# Same energy limit, more electrons

A slow argon ion reaches a metal surface. One metal electron drops into the ion's empty place, and a second takes up the energy released. This is an Auger event, and the second electron may escape. Mira and Jonas compare two model metals with free electrons filling a band either 3.5 or 7 eV deep. In both, the top of the band lies 4.5 eV below the energy of an electron at rest outside.

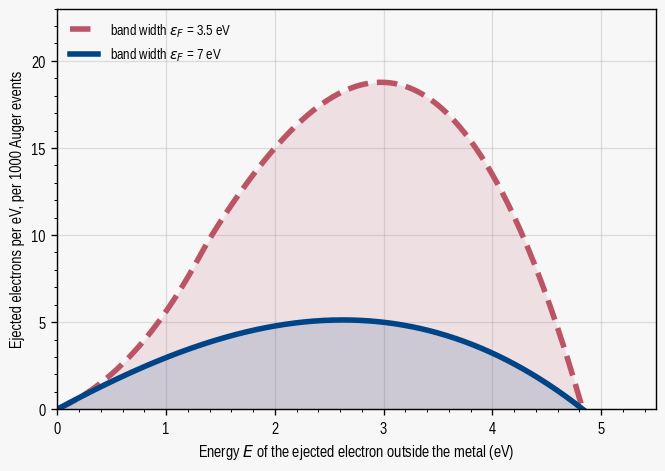

## The argument

**Mira:** The narrow band gives the second electron more energy to work with. The dashed hump is far taller, and its peak lies further right.

**Jonas:** Height counts electrons, not energy. I say the energy limit is the same, and more electrons get out.

**Mira:** Then why does the peak move?

**Jonas:** Look at where the curves end on the right. Both reach zero at about 4.8 eV. If the narrow band raised the limit, the dashed curve would run on further.

**Mira:** So the depth of the band doesn't matter there?

**Jonas:** No, because the fastest electron comes from a pair that both started at the top. Filling the ion's hole releases 13.8 eV, and lifting two electrons out costs $2\times4.5=9$ eV. That leaves 4.8 eV, wherever the bottom is.

**Mira:** All right, the limit is fixed. The peak only shows which energies below it are most common.

## Why fewer from the wider band?

**Mira:** But a wider band holds more electrons. Shouldn't the blue curve be higher?

**Jonas:** Read the vertical axis: it is per 1000 Auger events. What matters is how many of those events succeed. Take a pair whose starting depths below the top add up to 6 eV.

**Mira:** $4.8-6=-1.2$ eV. The second electron stays inside.

**Jonas:** In the narrow band, such a pair must have both electrons near the bottom, so there are few of them. The wide band has plenty, and they use up events without ejecting anything.

**Mira:** Is that the whole difference? At 3 eV I read about 19 against 5, a factor of 3.8.

**Jonas:** Not quite. To escape, an electron's motion towards the surface must carry it over a barrier measured from the band's bottom: 8 eV for the narrow band, 11.5 eV for the wide one. If directions are random, 7.4% of the 3 eV electrons get out in the first case and 5.5% in the second.

**Mira:** That's a factor of only 1.3. So the remaining 2.8 or so must come from more events reaching 3 eV in the first place.

**Jonas:** Yes, though the curves alone couldn't have told you that split. And don't take the heights as predictions for a real metal: the model leaves out scattering, for instance.